# The classical Hamiltonian of mean force and strong-coupling thermodynamics

## Premises and conventions

A classical system with phase-space point $x$ is coupled to a bath with phase-space point $y$. The total Hamiltonian is

$$H_{\rm tot}(x,y)=H_S(x)+H_I(x,y)+H_B(y), \tag{1}$$

where $H_I$ is the interaction. The derivation rests on three premises.

1. System and bath together are in canonical equilibrium at temperature $T$, with $\beta=1/k_BT$. Volume and particle numbers are fixed, and the range of $y$ does not depend on $x$.
2. None of the three terms in Eq. (1) depends on temperature.
3. All phase-space integrals below converge and may be differentiated under the integral sign.

No restriction is placed on the size of the system or on the strength of $H_I$ beyond premise 3. The particles of the system are treated as distinguishable from those of the bath. The measures $dx$ and $dy$ include a factor $1/h$ for each degree of freedom and the factorials for identical particles, so that partition functions and probability densities are dimensionless. We write

$$Z_{\rm tot}=\int dx\,dy\;e^{-\beta H_{\rm tot}},\qquad Z_B=\int dy\;e^{-\beta H_B}.$$

Three averages are needed. Plain brackets $\langle\cdots\rangle$ refer to the full equilibrium density $e^{-\beta H_{\rm tot}}/Z_{\rm tot}$. Brackets $\langle\cdots\rangle_B$ refer to the *bare bath*, with density $\rho_B=e^{-\beta H_B}/Z_B$. Brackets $\langle\cdots\rangle_x$ refer to the coupled bath with the system held at $x$. The derivative $\partial_\beta$ is taken at fixed $x$.

## The reduced distribution

The probability density of the system is the full density integrated over the bath. Taking $e^{-\beta H_S}$ out of the integral and multiplying and dividing by $Z_B$ gives

$$\rho(x)=\frac{e^{-\beta H_S}}{Z_{\rm tot}}\int dy\;e^{-\beta(H_I+H_B)}=\frac{Z_B}{Z_{\rm tot}}\,e^{-\beta H_S}\left\langle e^{-\beta H_I}\right\rangle_B .$$

The last factor is positive, so it can be written as an exponential. We define the **Hamiltonian of mean force**

$$H^*(x;\beta)=H_S(x)+W(x;\beta),\qquad W=-k_BT\ln\left\langle e^{-\beta H_I}\right\rangle_B . \tag{2}$$

The density then has the canonical form, and the condition $\int dx\,\rho=1$ determines its partition function:

$$\rho(x)=\frac{e^{-\beta H^*}}{Z^*},\qquad Z^*=\int dx\;e^{-\beta H^*}=\frac{Z_{\rm tot}}{Z_B}. \tag{3}$$

Adding a function of $\beta$ alone to $H^*$ would leave $\rho$ unchanged but would change $Z^*$. The distribution therefore does not by itself fix the thermodynamic functions. Equation (2) fixes them by taking the bare bath at the same temperature as the reference.

Dividing the full density by $\rho(x)$ gives the conditional density of the bath,

$$\rho(y|x)=\frac{e^{-\beta(H_I+H_B)}}{Z_B\,e^{-\beta W}},\qquad Z_B\,e^{-\beta W}=\int dy\;e^{-\beta(H_I+H_B)}. \tag{4}$$

Thus $W$ is the change in the free energy of the bath when the interaction is switched on at fixed $x$. Differentiating the logarithm of the second relation in Eq. (4) with respect to a system coordinate $q$ gives $\partial W/\partial q=\langle\partial H_I/\partial q\rangle_x$. Hence

$$-\frac{\partial H^*}{\partial q}=\left\langle-\frac{\partial H_{\rm tot}}{\partial q}\right\rangle_x ,$$

so the force derived from $H^*$ is the mean force on the system.

## Free energy and internal energy

We define the free energy, internal energy and entropy of the coupled system by

$$F=-k_BT\ln Z^*,\qquad U=-\frac{\partial\ln Z^*}{\partial\beta},\qquad S=-\frac{\partial F}{\partial T}. \tag{5}$$

Since $\ln Z^*=\ln Z_{\rm tot}-\ln Z_B$, each is the value for the composite minus the value for the bare bath:

$$F=F_{\rm tot}-F_B,\qquad U=\langle H_{\rm tot}\rangle-\langle H_B\rangle_B,\qquad S=S_{\rm tot}-S_B .$$

To express $U$ as an average over the system, differentiate the integral in Eq. (3). The exponent depends on $\beta$ both explicitly and through $H^*$, so

$$U=\frac{1}{Z^*}\int dx\;e^{-\beta H^*}\,\partial_\beta(\beta H^*)=\left\langle H^*+\beta\,\partial_\beta H^*\right\rangle . \tag{6}$$

The meaning of the averaged quantity follows from Eq. (4). Applying $-\partial_\beta$ to the logarithm of its second relation, and using premise 2, gives

$$\partial_\beta(\beta W)=\langle H_I+H_B\rangle_x-\langle H_B\rangle_B . \tag{7}$$

Therefore

$$H^*+\beta\,\partial_\beta H^*=H_S+\langle H_I\rangle_x+\big(\langle H_B\rangle_x-\langle H_B\rangle_B\big).$$

The internal energy consists of the system's own energy, the whole mean interaction energy, and the change that the coupling causes in the energy of the bath.

## Entropy

With $T\,\partial/\partial T=-\beta\,\partial/\partial\beta$, the definitions (5) give

$$\frac{S}{k_B}=\ln Z^*+\beta U,$$

which is the relation $F=U-TS$. Averaging the logarithm of $\rho$ in Eq. (3) gives $\ln Z^*=-\langle\ln\rho\rangle-\beta\langle H^*\rangle$. On inserting this and Eq. (6), the two terms in $\langle H^*\rangle$ cancel and leave

$$\frac{S}{k_B}=-\langle\ln\rho\rangle+\beta^2\left\langle\partial_\beta H^*\right\rangle . \tag{8}$$

The first term is the Gibbs–Shannon entropy of the reduced distribution. To identify the second, form the dimensionless entropies of the conditional bath, from Eq. (4), and of the bare bath:

$$s(x)=-\langle\ln\rho(y|x)\rangle_x=\beta\langle H_I+H_B\rangle_x+\ln Z_B-\beta W,$$

$$s_B=-\langle\ln\rho_B\rangle_B=\beta\langle H_B\rangle_B+\ln Z_B .$$

Subtracting, and using Eq. (7) together with $\partial_\beta H_S=0$, we find

$$s(x)-s_B=\beta\,\partial_\beta(\beta W)-\beta W=\beta^2\,\partial_\beta H^* . \tag{9}$$

The second term of Eq. (8) is thus the change in the entropy of the bath caused by the system at $x$, averaged over $x$. If $H^*$ is independent of temperature, this term vanishes, and Eqs. (6) and (8) reduce to $U=\langle H^*\rangle$ and $S=-k_B\langle\ln\rho\rangle$.

## The bilinear harmonic bath

Let a system coordinate $q$ be coupled with constants $c_j$ to oscillators with coordinates $u_j$, momenta $p_j$, masses $m_j$ and angular frequencies $\omega_j$:

$$H_B=\sum_j\left(\frac{p_j^2}{2m_j}+\frac12m_j\omega_j^2u_j^2\right),\qquad H_I=-q\sum_jc_ju_j .$$

Completing the square in each $u_j$ gives

$$H_I+H_B=\sum_j\left[\frac{p_j^2}{2m_j}+\frac12m_j\omega_j^2\left(u_j-\frac{c_jq}{m_j\omega_j^2}\right)^2\right]-\frac12\kappa q^2,\qquad \kappa=\sum_j\frac{c_j^2}{m_j\omega_j^2}.$$

Each $u_j$ runs over the whole real line, so shifting it does not change its Gaussian integral. The integral in Eq. (4) therefore equals $Z_B\,e^{\beta\kappa q^2/2}$, and

$$H^*=H_S-\sum_j\frac{c_j^2}{2m_j\omega_j^2}\,q^2=H_S-\frac12\kappa q^2 . \tag{10}$$

This $H^*$ is independent of temperature. The bath oscillators are displaced with their widths unchanged, and by Eq. (9) their entropy is unchanged as well.

Now add the **counterterm** $+\tfrac12\kappa q^2$ to $H_I$. It contains no bath variable, so it passes through the average in Eq. (2) and adds $\tfrac12\kappa q^2$ to $W$. The cancellation is exact: $W=0$ and $H^*=H_S$ for any values of the $c_j$. The functions $\rho$, $F$, $U$ and $S$ are then those of the uncoupled system.

## A bath whose stiffness depends on the system

To obtain a temperature-dependent $H^*$, keep the bilinear oscillators, without the counterterm, and add a second group, called cage modes. These have coordinates $v_l$, masses $M_l$ and bare frequencies $\Omega_l$. Their interaction with the system is taken to be

$$H_I'=\frac12\sum_lM_l\Omega_l^2\left(e^{2\gamma_lq}-1\right)v_l^2 ,$$

with constants $\gamma_l$, so that the frequency of mode $l$ at fixed $q$ is $\Omega_le^{\gamma_lq}$. The Gaussian integral over $v_l$ is inversely proportional to this frequency, and the mode contributes a factor $e^{-\gamma_lq}$ to the average in Eq. (2). All modes are independent in the bare bath, so their factors multiply and

$$W=-\frac12\kappa q^2+k_BT\,a\,q,\qquad a=\sum_l\gamma_l .$$

Take a harmonic system, $H_S=p^2/2\mu+\tfrac12Kq^2$, with $q$ on the whole real line. Convergence requires $K^*=K-\kappa>0$. Completing the square in $q$ gives

$$H^*=\frac{p^2}{2\mu}+\frac12K^*q^2+k_BT\,a\,q=\frac{p^2}{2\mu}+\frac12K^*(q-\bar q)^2-\varepsilon k_BT, \tag{11}$$

where

$$\bar q=-\frac{k_BT\,a}{K^*},\qquad \varepsilon=\frac{k_BT\,a^2}{2K^*}.$$

The coordinate is Gaussian with mean $\bar q$ and variance $k_BT/K^*$. With $\omega^*=\sqrt{K^*/\mu}$, the integrals over $p$ and $q$ yield

$$\ln Z^*=\ln\frac{k_BT}{\hbar\omega^*}+\varepsilon . \tag{12}$$

From Eq. (11), $\beta\,\partial_\beta H^*=-k_BT\,a\,q$, which cancels the linear term of $H^*$ in Eq. (6). Equipartition then gives

$$U=k_BT+\frac12K^*\bar q^2=k_BT(1+\varepsilon),\qquad\text{whereas}\qquad\langle H^*\rangle=k_BT(1-\varepsilon).$$

The two terms of Eq. (8) are

$$-\langle\ln\rho\rangle=\ln Z^*+\beta\langle H^*\rangle=1+\ln\frac{k_BT}{\hbar\omega^*},\qquad \beta^2\langle\partial_\beta H^*\rangle=-a\bar q=2\varepsilon .$$

Because $\varepsilon$ is proportional to $T$, direct differentiation of Eq. (12) according to Eq. (5) gives the same $U$ and $S$. Subtracting the values for the uncoupled oscillator, which has $\kappa=a=0$, removes $\hbar$ and $\mu$:

$$\Delta U=\varepsilon k_BT,\qquad \frac{\Delta S}{k_B}=\frac12\ln\frac{K}{K^*}+2\varepsilon,\qquad \Delta F=-k_BT\left(\frac12\ln\frac{K}{K^*}+\varepsilon\right). \tag{13}$$

## Numerical illustration: a model of the I₂ stretch in liquid CO₂

Let $q$ be the extension of the I–I bond, treated as a classical harmonic coordinate with an assumed force constant $K$ = 170 N/m. Translation and rotation of the molecule are left out of the model. The liquid, at $T$ = 290 K, is represented by the two groups of modes above:

- There are 4 assumed bilinear modes, each with the mass of a CO₂ molecule, 44 amu, an assumed angular frequency $\omega_j$ = 10¹³ s⁻¹ and an assumed coupling $c_j$ = 3 N/m.
- There are 10 assumed cage modes, each with an assumed $\gamma_l$ = 5 nm⁻¹. Their masses and bare frequencies do not enter $W$.

The results belong to this model and are not measured properties of the solution.

The bilinear modes give $\kappa$ = 4.93 N/m, so that $K^*$ = 165 N/m is positive, as required. The cage modes give $a$ = 50 nm⁻¹ and $\varepsilon$ = 0.0303. Since they stiffen when the bond is stretched, their mean force compresses it: $\bar q$ = −1.21 pm, with a standard deviation of 4.92 pm about this mean. With $k_BT$ = 25.0 meV, Eq. (13) gives the following changes per molecule.

| Quantity | Expression | Value |
|---|---|---|
| Free energy, $\Delta F$ | $\Delta U-T\Delta S$ | −1.13 meV |
| Internal energy, $\Delta U$ | $\varepsilon k_BT$ | 0.758 meV |
| Gibbs–Shannon part of $\Delta S/k_B$ | $\tfrac12\ln(K/K^*)$ | 0.0147 |
| Bath part of $\Delta S/k_B$ | $2\varepsilon$ | 0.0606 |
| Entropy, $\Delta S/k_B$ | sum of the two parts | 0.0753 |

The bath part is the larger of the two and makes up 80% of the entropy change: the shortened bond softens the cage modes and widens their distribution. The change in $\langle H^*\rangle$ is −0.758 meV, opposite in sign to $\Delta U$. The term $\langle\beta\,\partial_\beta H^*\rangle$ of Eq. (6) supplies the difference, 1.52 meV, and brings the change in internal energy to 0.758 meV.

The entropy change $\Delta S/k_B$ and its two parts are plotted against the common coupling $\gamma_l$ of the 10 cage modes, at fixed $T$ = 290 K, $K$ = 170 N/m and $\kappa$ = 4.93 N/m. The Gibbs–Shannon part stays at 0.0147, because the cage modes shift the distribution of $q$ without changing its width. The bath part vanishes at $\gamma_l=0$, where $H^*$ is independent of temperature, grows as $\gamma_l^2$, and is the larger of the two above $\gamma_l$ = 2.5 nm⁻¹.

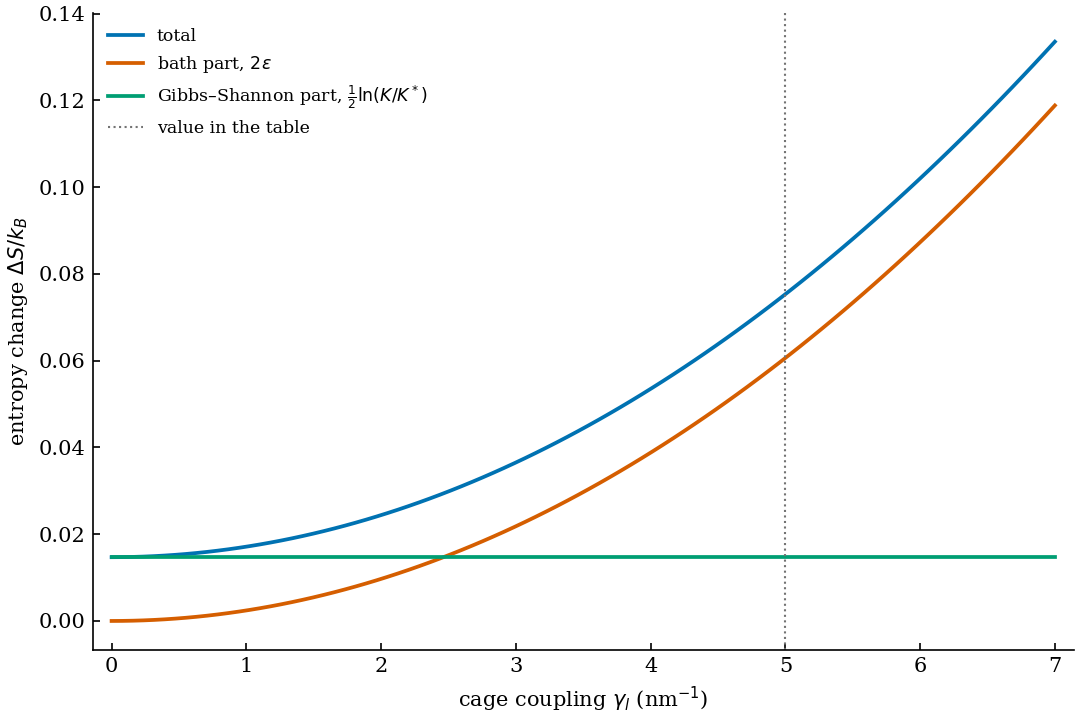

